# Maximum trench pitch for nucleation confined to patterned sites

## Result

Parallel trenches of width $w$ bound flat SiGe terraces of width $L$, so the pitch is $P=L+w$. Mobile adatoms appear on the terrace at the rate $F$ per unit area, diffuse with coefficient $D$, and are captured at the trench edges. Islands form on the terrace where the adatom density $n$ reaches a threshold $n_c$.

**Perfect sinks, no loss from the terrace.** The steady density peaks midway between the trenches, and the terrace stays free of islands if $L<L_0$:

$$n_{\max}=\frac{FL^2}{8D},\qquad L_0=\sqrt{\frac{8Dn_c}{F}},\qquad P_{\max}=w+L_0 .$$

**Finite capture rate and finite lifetime.** Let each edge capture the flux $k\,n_{\text{edge}}$ per unit length, with $k$ a velocity, and let adatoms leave the mobile population at the rate $n/\tau$. This loss covers desorption and incorporation at sites spread evenly over the terrace. Define

$$\lambda=\sqrt{D\tau},\quad \ell=\frac{D}{k},\quad \beta=\frac{\ell}{\lambda},\quad \theta=\frac{n_c}{F\tau},\quad u=\frac{1}{1-\theta}.$$

For $\theta<1$ the largest terrace width is

$$L_{\max}=2\lambda\,\ln\frac{u+\sqrt{u^2+\beta^2-1}}{1+\beta}.\tag{1}$$

For $\theta\ge1$ no terrace width leads to nucleation. The largest pitch is $P_{\max}=w+L_{\max}$.

**Premises.** The density is a continuous mean density that varies across the terrace and not along the trenches. $F$, $D$, $k$, $\tau$ and $n_c$ are uniform constants for one temperature, strain and composition. Trenches do not re-emit adatoms. The criterion uses the steady state. It also suffices during start-up from an adatom-free terrace, as shown in the proofs.

## Dimensional analysis

Count adatom number as a dimension of its own, beside length and time. This is permitted because the diffusion problem is linear: dividing it by $F$ leaves an equation for $n/F$, so $F$ and $n_c$ enter $L_{\max}$ through the ratio $n_c/F$, which is a time.

With perfect sinks and no loss, the four quantities $L_{\max}$, $F$, $D$, $n_c$ in three dimensions form one group:

$$\frac{F L_{\max}^2}{D n_c}=\text{constant}.$$

The square-root law follows from dimensions, and the diffusion equation supplies the constant 8. A fourfold supply rate therefore halves $L_0$, and a fourfold diffusion coefficient doubles it.

The additional quantities $k$ and $\tau$ bring two more groups:

$$\frac{L_{\max}}{L_0}=f\!\left(\frac{\ell}{L_0},\,\theta\right),\qquad L_0^2=8\theta\lambda^2 .$$

The first argument compares capture with diffusion. The second compares the threshold with $F\tau$, the density at which supply and loss balance far from any trench.

## Crossovers

Two supply rates divide the behaviour:

$$F_d=\frac{n_c}{\tau},\qquad F_\times=\frac{k^2n_c}{2D},\qquad \frac{F_\times}{F_d}=\frac{\lambda^2}{2\ell^2}.$$

At $F\le F_d$, loss keeps every terrace below threshold. At $F_\times$ the diffusion-limited width $L_0$ equals the capture-limited width $2kn_c/F$; there $L_0=4\ell$. The square-root law occupies the window $F_d\ll F\ll F_\times$, which exists if $\lambda\gg\ell$. Within it, the leading corrections are

$$L_{\max}\simeq L_0\left[1-\frac12\sqrt{\frac{F}{F_\times}}+\frac{5}{12}\frac{F_d}{F}\right].\tag{2}$$

Slow capture narrows the permitted terrace and loss widens it. The two first-order terms cancel at $F=(5/6)^{2/3}F_d^{2/3}F_\times^{1/3}$.

The same crossovers, expressed through the other parameters, are:

| Parameter | Capture crossover, $L_0=4\ell$ | Limit on $L$ disappears |
|---|---|---|
| $F$ | $k^2n_c/(2D)$ | $F\le n_c/\tau$ |
| $n_c$ | $2FD/k^2$ | $n_c\ge F\tau$ |
| $D$ | $k^2n_c/(2F)$ | no such value if $\theta<1$ |
| $k$ | $\sqrt{2FD/n_c}$ | no such value if $\theta<1$ |
| $\tau$ | independent of $\tau$ | $\tau\le n_c/F$ |

Without loss, the width at the capture crossover is $L_{\max}=\tfrac12(\sqrt5-1)L_0$, or 0.618 of $L_0$.

## Small and large regimes

Each limit below varies the named parameter and holds the others fixed.

**Large $F$ or small $n_c$.** Capture at the edges sets the width:

$$L_{\max}\simeq\frac{2kn_c}{F}\left[1-\frac{F_\times}{F}+\frac{F_d}{F}\right].\tag{3}$$

The exponent of $F$ changes from $-1/2$ in the diffusion-limited window to $-1$ here.

**Small $F$ or large $n_c$.** As $\theta$ approaches 1 from below, $u$ grows without bound and the width diverges logarithmically:

$$L_{\max}\simeq2\lambda\left[\ln\frac{2u}{1+\beta}-\frac{1-\beta^2}{4u^2}\right].\tag{4}$$

**Small $D$ or large $k$.** Diffusion across the terrace sets the width, and slow capture subtracts $2\ell$ to first order:

$$L_{\max}\simeq2\lambda\,\operatorname{arcosh}u-2\ell+\frac{\ell^2}{\lambda}\frac{u}{\sqrt{u^2-1}} .\tag{5}$$

The leading term varies as $\sqrt D$ and the first correction is $-2D/k$.

**Large $D$ or small $k$.** The density becomes flat. With $g=u-1=\theta/(1-\theta)$,

$$L_{\max}\simeq L_k\left[1-\frac{g}{2\beta^2}\left(1+\frac g3\right)\right],\qquad L_k=\frac{2kn_c}{F-n_c/\tau}.\tag{6}$$

The leading term is independent of $D$. It expresses the balance $FL=2kn_c+n_cL/\tau$ for a terrace held at the threshold density.

**Large $\tau$.** Loss vanishes, and the width tends to

$$L_1=\sqrt{L_0^2+4\ell^2}-2\ell .$$

The leading correction is positive and proportional to $1/\tau$:

$$L_{\max}\simeq L_1+\frac{L_1^2\,(5L_1^2+40\ell L_1+96\ell^2)}{96\,D\tau\,(L_1+2\ell)}.\tag{7}$$

**Small $\tau$.** The width follows (4) as $\tau$ falls towards $n_c/F$, and the limit disappears at that value.

**Local exponents without loss.** Between the diffusion and capture regimes,

$$\frac{\partial\ln L_1}{\partial\ln F}=-\frac{L_1+4\ell}{2(L_1+2\ell)},\qquad
\frac{\partial\ln L_1}{\partial\ln D}=\frac{L_1}{2(L_1+2\ell)} .$$

The first runs from $-1/2$ to $-1$ and the second from $1/2$ to 0 as $\ell/L_1$ increases from zero.

**Terraces beyond the limit.** For perfect sinks without loss and $L>L_0$, the solution with nucleation left out exceeds $n_c$ in a central band of width

$$b=\sqrt{L^2-L_0^2}.$$

For a small excess $L=L_0(1+\delta)$, this is $b\simeq L_0\sqrt{2\delta}$. The endangered band thus opens as the square root of the excess width.

## Numbers for a germane-fed model terrace

The model follows Ge adatoms supplied by germane to a SiGe terrace at fixed silicon supply. Silicon enters through the values of $D$, $\tau$, $k$ and $n_c$. For an ideal gas with a Maxwellian velocity distribution at temperature $T_g$, and one Ge adatom per reacted molecule of mass $m$, the supply is

$$F=\frac{s\,p}{\sqrt{2\pi m k_BT_g}},$$

where $p$ is the germane partial pressure at the surface and $s$ the reaction probability per impact. At constant $s$, $F\propto p$, and hence $L_0\propto p^{-1/2}$.

The given conditions are $p$ = 10⁻⁴ Pa, $T_g$ = 300 K, $m$ = 76.66 amu and $w$ = 100 nm. The model parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| Reaction probability $s$ | 0.01 |
| Diffusion coefficient $D$ | 2 × 10⁻⁹ cm²/s |
| Threshold density $n_c$ | 10¹² cm⁻² |
| Lifetime $\tau$ | 10 s |
| Capture velocity $k$ | 5 × 10⁻⁴ cm/s |

These values give the following scales:

- Supply rate: $F$ = 1.74 × 10¹² cm⁻² s⁻¹.
- Loss crossover: $F_d$ = 1.00 × 10¹¹ cm⁻² s⁻¹, reached at a germane pressure of 5.76 × 10⁻⁶ Pa.
- Capture crossover: $F_\times$ = 6.25 × 10¹³ cm⁻² s⁻¹.
- Lengths: $\lambda$ = 1410 nm and $\ell$ = 40 nm.
- Threshold ratio: $\theta$ = 0.0576.

The supply rate lies between the two crossovers. The square-root law gives $L_0$ = 960 nm. Slow capture changes this by −80 nm and loss by +23.0 nm at first order, for a corrected width of 903 nm. Equation (1) gives $L_{\max}$ = 907 nm, within one percent of the corrected width. The largest pitch is then $P_{\max}$ = 1010 nm.

A pressure sweep with all other parameters held fixed passes through the regimes:

| $p$ (Pa) | $F$ (cm⁻² s⁻¹) | $L_0$ (nm) | $L_{\max}$ (nm) | $P_{\max}$ (nm) |
|---|---|---|---|---|
| 1.00 × 10⁻⁵ | 1.74 × 10¹¹ | 3030 | 4170 | 4270 |
| 1.00 × 10⁻⁴ | 1.74 × 10¹² | 960 | 907 | 1010 |
| 0.00100 | 1.74 × 10¹³ | 303 | 235 | 335 |
| 0.0100 | 1.74 × 10¹⁴ | 96.0 | 45.0 | 145 |

In the first row loss makes $L_{\max}$ exceed $L_0$. In the other rows slow capture makes it smaller. The last row lies above $F_\times$. All these widths are results of the model with its assumed parameters.

The plot below shows $L_{\max}$ against germane pressure, together with the square-root law and the capture limit, for $T_g$ = 300 K, $s$ = 0.01, $D$ = 2 × 10⁻⁹ cm²/s, $n_c$ = 10¹² cm⁻², $\tau$ = 10 s and $k$ = 5 × 10⁻⁴ cm/s. Towards low pressure, loss lifts $L_{\max}$ above $L_0$. With rising pressure the curve crosses the square-root law, falls below it and approaches the capture limit beyond $F_\times$, where the two limiting lines meet.

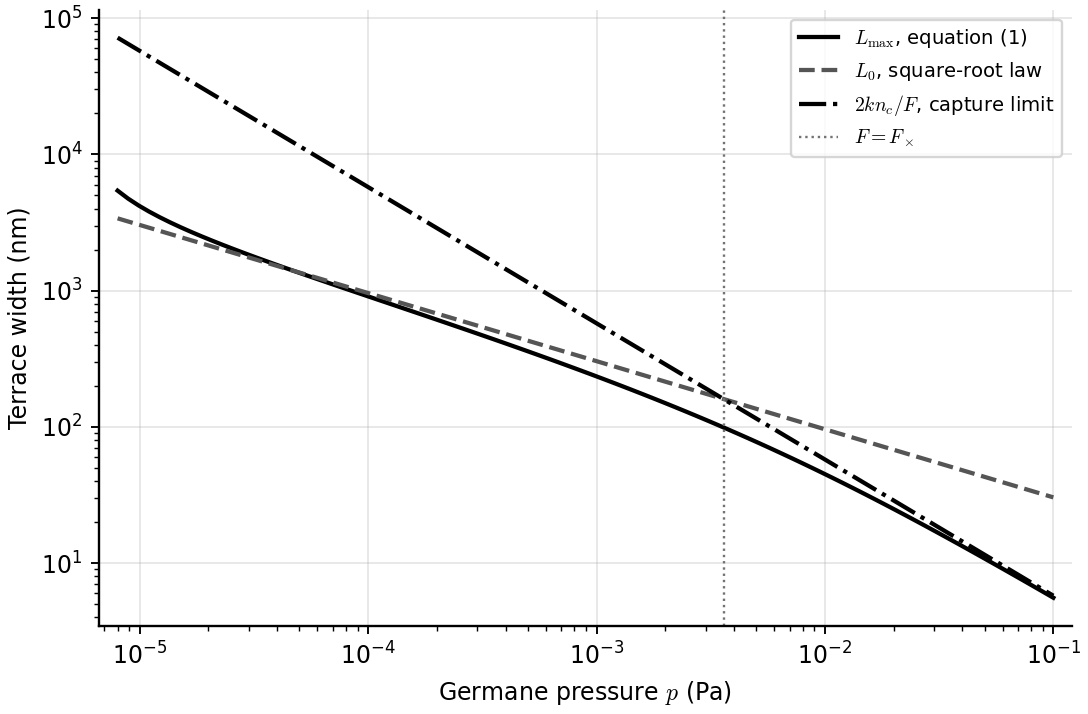

## Proofs

### Perfect sinks without loss

Place the edges at $x=0$ and $x=L$. The steady equation and boundary conditions are

$$D\frac{d^2n}{dx^2}+F=0,\qquad n(0)=n(L)=0 .$$

Two integrations give

$$n(x)=\frac{F}{2D}\,x(L-x).$$

The maximum lies at $x=L/2$ and equals $FL^2/(8D)$. Requiring it to stay below $n_c$ gives $L<L_0$.

For a wider terrace, put $x=L/2+\xi$. The condition $n>n_c$ becomes

$$\xi^2<\frac{L^2}{4}-\frac{2Dn_c}{F}=\frac{L^2-L_0^2}{4},$$

which is a band of width $b=\sqrt{L^2-L_0^2}$.

### Finite capture and lifetime

The equation is now

$$D\frac{d^2n}{dx^2}-\frac n\tau+F=0,$$

with $Dn'(0)=kn(0)$ and $-Dn'(L)=kn(L)$. Symmetry about the centre leaves one constant, which the condition at $x=0$ fixes:

$$n=F\tau\left[1-\frac{\cosh\big((x-L/2)/\lambda\big)}{\Delta}\right],\qquad
\Delta=\cosh y+\beta\sinh y,\quad y=\frac{L}{2\lambda}.$$

The peak is $F\tau(1-1/\Delta)$. It rises strictly with $L$ and stays below $F\tau$ for every finite $L$. If $\theta\ge1$, the threshold is therefore never reached. If $\theta<1$, the limiting width satisfies

$$\cosh y+\beta\sinh y=u.\tag{8}$$

With $E=e^y$ this becomes

$$(1+\beta)E^2-2uE+(1-\beta)=0 .$$

The root with $E>1$ is $E=(u+\sqrt{u^2+\beta^2-1})/(1+\beta)$, and $L=2\lambda\ln E$ is equation (1).

### Start-up

Let $n_s$ be the steady solution and $n(x,t)$ the solution that starts from $n=0$. The difference $n_s-n$ obeys the diffusion equation with loss, without a source and with the same homogeneous edge conditions. It starts non-negative, and by the maximum principle it remains so. Hence $n\le n_s$ at all times, and $L<L_{\max}$ suffices for any duration of growth.

### Expansions

**Equation (2).** For perfect sinks, (8) reads $\cosh y=1/(1-\theta)$. Expanding both sides,

$$\frac{y^2}{2}+\frac{y^4}{24}=\theta+\theta^2+\dots,\qquad y^2=2\theta+\frac53\theta^2+\dots$$

Therefore $L_{\max}=L_0(1+5\theta/12+\dots)$. Without loss, each edge receives $FL/2$, so $n_{\text{edge}}=FL/(2k)$ and the threshold condition is

$$\frac{FL^2}{8D}+\frac{FL}{2k}=n_c,\qquad\text{or}\qquad L^2+4\ell L=L_0^2.\tag{9}$$

Its positive root is $L_1=L_0-2\ell+\dots$ for small $\ell$. The two first-order corrections add. Since $L_0\propto F^{-1/2}$ and $L_0=4\ell$ at $F_\times$, one has $2\ell/L_0=\tfrac12\sqrt{F/F_\times}$. With $\theta=F_d/F$ this gives (2).

At $L_0=4\ell$, put $z=L_1/L_0$ in (9). Then $z^2+z=1$, whose positive root is $(\sqrt5-1)/2$. Differentiating (9) logarithmically, with $\ell$ fixed for $F$ and $\ell\propto D$ for $D$, gives the two local exponents.

**Equation (3).** For small $\theta$ at fixed $\beta$, (8) becomes $\beta y+y^2/2=\theta+\theta^2$ to second order. Hence

$$y=\frac\theta\beta\left[1+\theta-\frac{\theta}{2\beta^2}\right]+\dots$$

The identities $2\lambda\theta/\beta=2kn_c/F$ and $\theta/(2\beta^2)=F_\times/F$ yield (3).

**Equation (4).** For large $u$, $\sqrt{u^2+\beta^2-1}=u+(\beta^2-1)/(2u)+\dots$. Inserting this in (1) and expanding the logarithm gives (4).

**Equation (5).** Differentiating (8) at fixed $u$ gives

$$\frac{dy}{d\beta}=-\frac{\sinh y}{\sinh y+\beta\cosh y}=-1+\beta\coth y+\dots$$

Integration from $y=\operatorname{arcosh}u$ at $\beta=0$, where $\coth y=u/\sqrt{u^2-1}$, gives (5).

**Equation (6).** For large $\beta$, $y$ is of order $1/\beta$. Two terms of (8) then contribute at the same order:

$$\beta y+\frac{y^2}{2}+\frac{\beta y^3}{6}=g,\qquad
y=\frac g\beta\left[1-\frac{g}{2\beta^2}-\frac{g^2}{6\beta^2}\right]+\dots$$

Multiplication by $2\lambda$ and $2\lambda g/\beta=2k\tau g=L_k$ give (6).

**Equation (7).** Write $q=1/\lambda^2$, so $\theta=qL_0^2/8$. Expanding (8) through order $q^2$ and dividing by $q/8$ gives

$$L^2+4\ell L+q\left(\frac{L^4}{48}+\frac{\ell L^3}{6}\right)=L_0^2+\frac{qL_0^4}{8}.$$

Put $L=L_1+\delta L$. At first order in $q$,

$$2(L_1+2\ell)\,\delta L=q\left(\frac{L_0^4}{8}-\frac{L_1^4}{48}-\frac{\ell L_1^3}{6}\right).$$

Substituting $L_0^2=L_1(L_1+4\ell)$ from (9) and $q=1/(D\tau)$ gives (7). Every term in its correction is positive.